\section*{Energy of a pinned ion in a Fermi gas: a wrong attempt and its repair}

My first attempt in these notes is wrong. It fills the levels up to a fixed chemical potential and reports the result as the energy shift at fixed particle number.

\subsection*{Premises and conventions}

I take $N$ non-interacting $^6$Li atoms of mass $m$, all in one spin state, at zero temperature, inside a hard-walled sphere of radius $R$. A Ba$^+$ ion is pinned at the centre. I give it no recoil and no internal dynamics, so it acts as a static potential and the mass in the scattering problem is $m$. I model this potential as spherically symmetric and of finite range. Energies are counted from the bottom of the free continuum, $\epsilon=\hbar^2k^2/2m$. The gas without the ion has density $n=k_F^3/6\pi^2$ and Fermi energy $E_F=\hbar^2k_F^2/2m$. The quantity I want is the difference of ground-state energies
\begin{equation}
\Delta E=E_{\rm ion}(N)-E_{\rm free}(N),
\label{eq:def}
\end{equation}
in the limit $R\to\infty$ at fixed $n$.

At large $r$ the radial function $u=r\psi$ of angular momentum $l$ behaves as $\sin(kr-l\pi/2+\delta_l)$. I take each phase shift continuous in $k$ and fix its branch by Levinson's theorem: for a potential without a zero-energy state, $\delta_l(0^+)$ is $\pi$ times the number of bound levels with that $l$. Sums over $b$ run over all bound states, degeneracy included, with energies $\epsilon_b<0$.

For closed formulas I use the zero-range model, in which $\delta_l=0$ for $l\ge1$ and the $s$ wave obeys $u'(0)=-u(0)/a$, with $a$ the scattering length. This condition gives $\cot\delta_0=-1/(ka)$. With $x=k/k_F$, $y=1/(k_Fa)$ and the principal branch of the arctangent,
\begin{equation}
\delta_0=\frac{\pi}{2}+\arctan\frac{y}{x},\qquad
\delta_F\equiv\delta_0(k_F)=\frac{\pi}{2}+\arctan y .
\label{eq:phase}
\end{equation}
For $a>0$ there is one bound state, $u\propto e^{-r/a}$, with $\epsilon_b=-\hbar^2/(2ma^2)=-y^2E_F$, and $\delta_0(0^+)=\pi$. For $a<0$ there is none, and $\delta_0(0^+)=0$. I treat unitarity, $y=0$, as the limit from either side. For $y\ne0$, with $\Theta$ the unit step,
\begin{equation}
\int_0^1\frac{x^2\,dx}{x^2+y^2}=1-y\arctan\frac1y,\qquad
\arctan\frac1y=\pi\Theta(y)-\delta_F .
\label{eq:aux}
\end{equation}

\subsection*{The attempt (wrong)}

The wall requires $u(R)=0$. For large $R$ the levels of positive energy therefore satisfy
\begin{equation}
kR-\frac{l\pi}{2}+\delta_l(k)=\nu\pi ,
\label{eq:box}
\end{equation}
with integer $\nu$. Averaged over the level spacing, each channel has $d\nu/d\epsilon$ levels per unit energy. The term $kR$ is the same with and without the ion, so the ion changes the density of states at $\epsilon>0$ by
\begin{equation}
\Delta\rho(\epsilon)=\frac1\pi\sum_l(2l+1)\frac{d\delta_l}{d\epsilon}.
\label{eq:dos}
\end{equation}
I weight the added levels with their energies, integrate up to the Fermi energy and add the bound states. I call the result $W$ and, wrongly, identify it with $\Delta E$:
\begin{equation}
\Delta E\overset{\text{wrong}}{=}W\equiv\sum_b\epsilon_b+\int_0^{E_F}\epsilon\,\Delta\rho(\epsilon)\,d\epsilon .
\label{eq:slip}
\end{equation}
In the zero-range model $\epsilon=E_Fx^2$ and $d\delta_0/dx=-y/(x^2+y^2)$, so
\begin{equation}
\frac{W}{E_F}=-y^2\Theta(y)-\frac{y}{\pi}\int_0^1\frac{x^2\,dx}{x^2+y^2}.
\end{equation}
When I insert Eq.~\eqref{eq:aux} the step functions cancel, and for both signs of $a$
\begin{equation}
\Delta E\overset{\text{wrong}}{=}W=-\frac{E_F}{\pi}\left(y+y^2\delta_F\right).
\label{eq:wrong}
\end{equation}
This wrong answer says that a resonant ion, $y=0$, leaves the energy of the gas unchanged.

\subsection*{The symptom}

The sign gives it away. For $y<0$ I have $\delta_F=\arctan(1/|y|)<1/|y|$. The bracket in Eq.~\eqref{eq:wrong} is then negative, and $W>0$ for every negative scattering length.

The sign of $\Delta E$ follows without any density of states. The $s$ levels are the stationary values of
\begin{equation}
\epsilon[u]=\frac{\hbar^2}{2m}\left[\int_0^R u'^2\,dr-\frac{u(0)^2}{a}\right]
\end{equation}
over real normalised functions with $u(R)=0$; the variation at $r=0$ reproduces the zero-range boundary condition. The Hellmann--Feynman theorem gives, for each level,
\begin{equation}
\frac{\partial\epsilon}{\partial(1/a)}=-\frac{\hbar^2}{2m}\,u(0)^2\le0 .
\label{eq:hf}
\end{equation}
As $1/a\to-\infty$ the boundary condition becomes $u(0)=0$, which is the free problem. Every $s$ level thus lies at or below its free value, and the levels with $l\ge1$ do not move. The sum of the $N$ lowest levels cannot rise, so $\Delta E\le0$ for every $a$. Equation~\eqref{eq:wrong} violates this bound on the whole side $a<0$.

The magnitude is wrong too. For a weak potential $V$ of range much shorter than $1/k_F$, first-order perturbation theory at fixed $N$ gives
\begin{equation}
\Delta E=n\int V\,d^3r=\frac{2\pi\hbar^2an}{m}=\frac{2}{3\pi}E_Fk_Fa ,
\label{eq:mf}
\end{equation}
where $a=(m/2\pi\hbar^2)\int V\,d^3r$ is the Born scattering length. To the same order $\delta_0=-ka$, and Eq.~\eqref{eq:slip} yields
\begin{equation}
W=-\frac{E_Fk_Fa}{\pi}\int_0^1x^2\,dx=-\frac{1}{3\pi}E_Fk_Fa .
\end{equation}
The attempt returns $-1/2$ times the first-order energy, so reversing the sign convention of the phase shift would not repair it.

\subsection*{The faulty line}

To locate the fault I add a constant $C$ to every single-particle energy and keep the same levels occupied. Both terms in Eq.~\eqref{eq:def} move by $NC$, and $\Delta E$ is unchanged. The sum in Eq.~\eqref{eq:slip}, however, moves by $C\,\Delta N$, where
\begin{equation}
\Delta N=\sum_b1+\int_0^{E_F}\Delta\rho\,d\epsilon
=\frac1\pi\sum_l(2l+1)\,\delta_l(E_F).
\label{eq:friedel}
\end{equation}
In the second step the lower limit of the integral cancels the number of bound states, by Levinson's theorem. Equation~\eqref{eq:friedel} is the Friedel sum rule. In the zero-range model it gives $\Delta N=\delta_F/\pi$, which lies between $0$ and $1$ and equals $1/2$ at unitarity; it can be fractional because it is a count averaged over the level spacing.

The faulty line is therefore the first equality in Eq.~\eqref{eq:slip}. By using the same upper limit $E_F$ with and without the ion, I compared a gas of $N+\Delta N$ atoms with a gas of $N$ atoms. The density of states and the integration stand. The quantity $W$ is the change in the energy of a gas connected to a reservoir at chemical potential $\mu=E_F$, and it includes the energy that the extra atoms bring in from that reservoir.

\subsection*{The mended derivation}

To return to $N$ atoms I must remove $\Delta N$ atoms from the top of the Fermi sea. The free density of states there is $\rho_F=3N/(2E_F)$, while $\Delta\rho$ does not grow with $N$. To leading order in $1/N$ the chemical potential therefore shifts by
\begin{equation}
\Delta\mu=-\frac{\Delta N}{\rho_F}=-\frac{2E_F}{3N}\,\Delta N .
\end{equation}
This shift vanishes as $N\to\infty$, but it multiplies a density of states proportional to $N$. With $\rho$ the full density of states, the energy changes by
\begin{equation}
\int_{E_F}^{E_F+\Delta\mu}\epsilon\,\rho(\epsilon)\,d\epsilon
=E_F\rho_F\,\Delta\mu+O(1/N)\;\longrightarrow\;-E_F\,\Delta N .
\end{equation}
The line that replaces Eq.~\eqref{eq:slip} is
\begin{equation}
\Delta E=W-E_F\,\Delta N
=\sum_b(\epsilon_b-E_F)+\int_0^{E_F}(\epsilon-E_F)\,\Delta\rho\,d\epsilon .
\label{eq:mend}
\end{equation}
Each level now enters through its distance from $E_F$, so the constant $C$ drops out. Equation~\eqref{eq:mend} also shows that the change of $E$ at fixed $N$ equals the change of the grand potential $\Omega=E-\mu N$ at fixed $\mu$.

I insert Eq.~\eqref{eq:dos} and integrate by parts. The boundary term at $E_F$ vanishes. The one at $\epsilon=0$ is $(E_F/\pi)\sum_l(2l+1)\delta_l(0^+)$, which is $E_F$ times the number of bound states and cancels the $-E_F$ in each term of the first sum. What remains is Fumi's theorem,
\begin{equation}
\Delta E=\sum_b\epsilon_b-\frac1\pi\int_0^{E_F}\sum_l(2l+1)\,\delta_l(\epsilon)\,d\epsilon .
\label{eq:fumi}
\end{equation}
It holds for one spin state of an ideal Fermi gas at zero temperature, with a static spherical potential of finite range, in the limit of large volume and on the Levinson branch. If I choose the branch with $\delta_l(0^+)=0$ instead, each bound state must be entered as $\epsilon_b-E_F$.

For the zero-range model I subtract $E_F\delta_F/\pi$ from the expression for $W$ in Eq.~\eqref{eq:wrong} and obtain
\begin{equation}
\Delta E=-\frac{E_F}{\pi}\left[(1+y^2)\left(\frac\pi2+\arctan y\right)+y\right].
\label{eq:closed}
\end{equation}
This formula holds for both signs of $a$ and already contains the bound state for $a>0$. At unitarity it gives $\Delta E=-E_F/2$.

\subsection*{Checks at fixed particle number}

First I sum the levels directly at unitarity. I choose $k_FR=(M+\tfrac12)\pi$ with integer $M$, so that the free gas fills $M$ of the $s$ levels, at $kR=\nu\pi$. With $\delta_0=\pi/2$, Eq.~\eqref{eq:box} moves them to $kR=(\nu-\tfrac12)\pi$. Level $M+1$ comes down to $E_F$ and no lower, so the old occupations still form a ground state. Hence
\begin{equation}
\frac{\Delta E}{E_F}=\sum_{\nu=1}^{M}\frac{(\nu-\frac12)^2-\nu^2}{(M+\frac12)^2}
=-\frac{M}{2M+1}\;\longrightarrow\;-\frac12 ,
\end{equation}
in agreement with Eq.~\eqref{eq:closed}, where the attempt gave zero.

Next I sum Eq.~\eqref{eq:hf} over the occupied levels. To leading order in $1/R$, a level of positive energy has $u(0)^2=(2/R)\sin^2\delta_0$, with $\sin^2\delta_0=x^2/(x^2+y^2)$, and an interval $dk$ holds $R\,dk/\pi$ such levels. The bound state has $u(0)^2=2/a$. With Eq.~\eqref{eq:aux},
\begin{equation}
\frac{d\,\Delta E}{dy}=-2E_F\left[y\,\Theta(y)+\frac1\pi\int_0^1\frac{x^2\,dx}{x^2+y^2}\right]
=-\frac{2E_F}{\pi}\left(1+y\,\delta_F\right).
\end{equation}
This is the derivative of Eq.~\eqref{eq:closed}. Since that equation also vanishes as $y\to-\infty$, the sum over levels reproduces it for every $y$.

Finally I expand Eq.~\eqref{eq:closed} for $k_F|a|\ll1$:
\begin{equation}
\Delta E=\Theta(a)\,(\epsilon_b-E_F)+\frac{2}{3\pi}E_Fk_Fa+O\!\left(E_Fk_F^3|a|^3\right).
\end{equation}
For $a<0$ this has the sign and coefficient of Eq.~\eqref{eq:mf}. For $a>0$ the additional term is the energy of moving one atom from the Fermi surface into the bound state.

\subsection*{Size of the error for the ion in lithium}

By Eq.~\eqref{eq:mend} the attempt lies too high by
\begin{equation}
W-\Delta E=E_F\left(\frac12+\frac{\arctan y}{\pi}\right),
\label{eq:error}
\end{equation}
which rises monotonically from $0$ at $y\to-\infty$ to $E_F$ at $y\to+\infty$. The relative error is
\begin{equation}
\eta=\frac{W-\Delta E}{|\Delta E|}=\frac{\delta_F}{(1+y^2)\,\delta_F+y}.
\end{equation}
It tends to $3/2$ as $y\to-\infty$, equals $1$ at unitarity and tends to zero as $y\to+\infty$, where the binding energy grows without limit.

The attempt $W$ lies above zero on the whole side $y<0$ and crosses it at unitarity, where the true shift $\Delta E$, negative throughout, has already fallen to $-E_F/2$. I plot both against $y$ at fixed density and in units of $E_F$, from Eqs.~\eqref{eq:wrong} and~\eqref{eq:closed}. The rising curve is their difference $E_F\,\Delta N$, the energy that the extra atoms bring in from the reservoir.

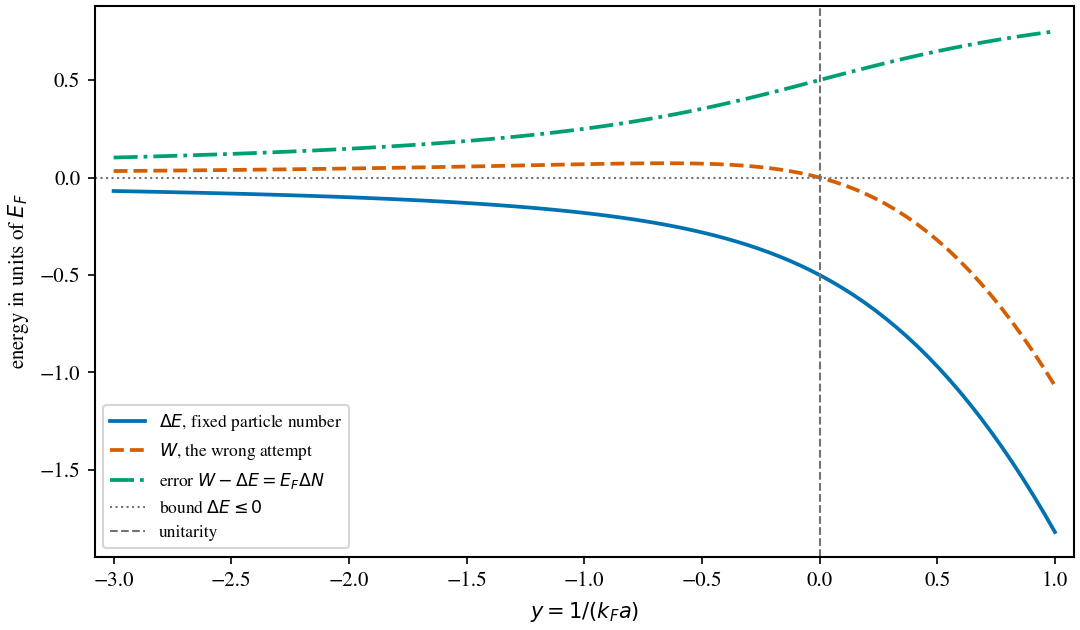

I take $m=6.015$ amu and $n=10^{12}\ \mathrm{cm^{-3}}$. Then $1/k_F=257$ nm and $E_F/h=12.8$ kHz, with $h=2\pi\hbar$. The zero-range potential stands for the whole ion--atom interaction, and the scattering lengths in the table are assumed values. The energies are therefore those of this model of the pinned Ba$^+$ ion.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$a$ (nm) & $y$ & $\Delta N$ & $W/h$ (kHz) & $\Delta E/h$ (kHz) & error$/h$ (kHz) & $\eta$\\
\hline
$-50$ & $-5.13$ & $0.0613$ & $0.258$ & $-0.524$ & $0.782$ & $1.49$\\
$-250$ & $-1.03$ & $0.246$ & $0.864$ & $-2.27$ & $3.14$ & $1.38$\\
$\pm\infty$ & $0$ & $1/2$ & $0$ & $-6.38$ & $6.38$ & $1$\\
$250$ & $1.03$ & $0.754$ & $-14.3$ & $-23.9$ & $9.63$ & $0.402$\\
$100$ & $2.57$ & $0.882$ & $-84.5$ & $-95.8$ & $11.3$ & $0.118$\\
\hline
\end{tabular}
\end{center}

In the two rows with $a<0$ the attempt has the wrong sign. At unitarity it misses the whole shift of $-6.38$ kHz. In the last row it has the right sign and the smallest relative error in the table, together with the largest absolute error, $11.3$ kHz.

The error does not cancel between two scattering lengths, because $\Delta N$ depends on $y$. Between $a=-250$ nm and $a=250$ nm the ground-state energy of the $N$ atoms, divided by $h$, changes by $-21.7$ kHz, whereas the attempt gives $-15.2$ kHz. By Eq.~\eqref{eq:error} the discrepancy is $(2E_F/\pi h)\arctan|y|=6.49$ kHz. It is the energy of the $0.508$ atoms, each at $E_F$, that a reservoir would supply on average between these two states and that a gas of fixed particle number does not receive.